A detector must respond to light of 40 µm, whose photons carry 31.0 meV. Each photon has to free an electron from a donor, so the binding energy must stay below that value. Within this limit, deeper is better, because heat then frees fewer electrons. Three hypothetical hosts share the dielectric constant $\epsilon = 10.2$ and the transverse mass $m_t = 0.12\,m_0$, where $m_0$ is the free-electron mass. Their longitudinal masses $m_l$ are 0.60, 1.20 and 2.40 $m_0$. In each, the pull of the donor's core adds at most 1 meV to the binding. Which one do you choose?

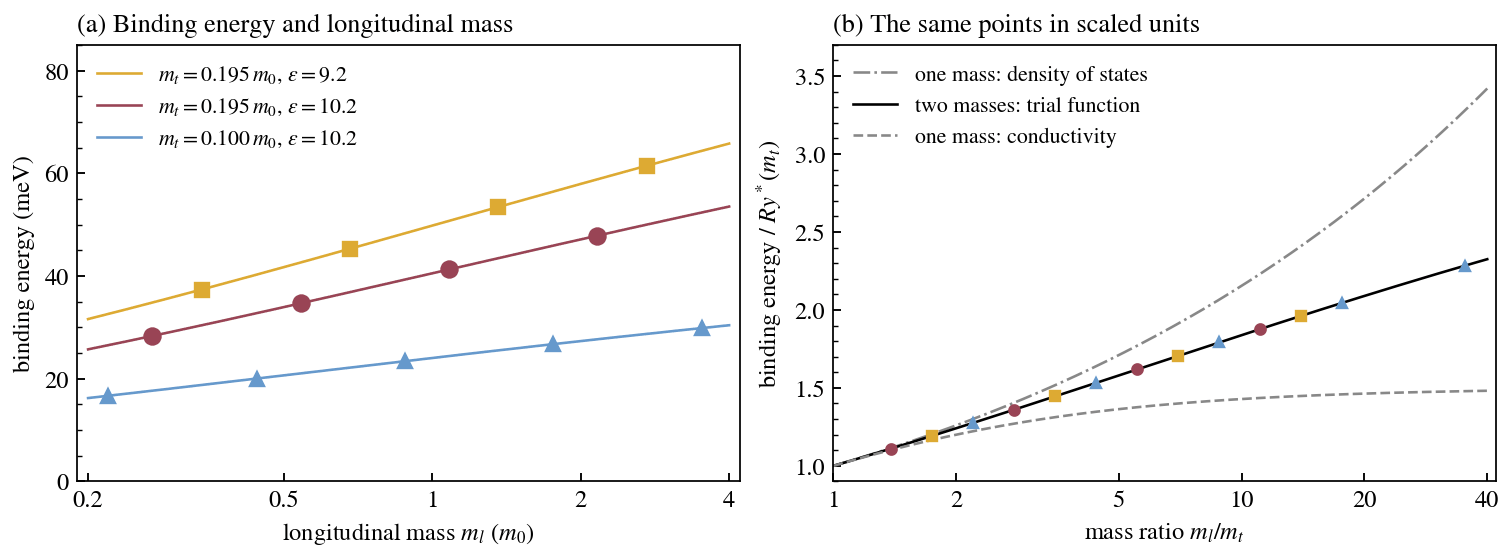

**Can $m_l$ decide?** Lay a ruler at 31 meV in panel (a). The dark red line crosses it; the light blue line stays below. Both have our $\epsilon$, and our $m_t$ lies between theirs, so the limit may well fall among the candidates.

**Carry the result to a new host.** In panel (b), energies are divided by $Ry^*(m_t) = 13.606\ \text{eV}\,(m_t/m_0)/\epsilon^2$, and all three sets of points join one black curve. It therefore serves our host too, with

$$Ry^* = \frac{13606 \times 0.12}{10.2^2} \approx 15.7\ \text{meV}.$$

The limit becomes $31.0/15.7 \approx 1.97$. The candidates sit at mass ratios 5, 10 and 20. Find where the black curve reaches the limit: only the first two lie to the left.

**Test the shortcut.** The grey curves replace the two masses by one average. At the same height, the dash-dotted curve would reject ratio 10, while the dashed one would admit ratio 20. Each average leads to a different purchase. A single mass gives a spherical orbit; the black curve lets the orbit flatten along the heavy axis.

**Choice: $m_l = 1.20\,m_0$.** The black curve gives about 1.84 there, so the binding energy is $1.84 \times 15.7 \approx 28.9$ meV, leaving a margin of 2.1 meV, or 7% of the binding. The core, which the curve leaves out, takes at most 1 meV of this. The remaining 1.1 meV covers the trial function, which slightly underestimates the model's binding.

Timing: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs, which can slow a run.
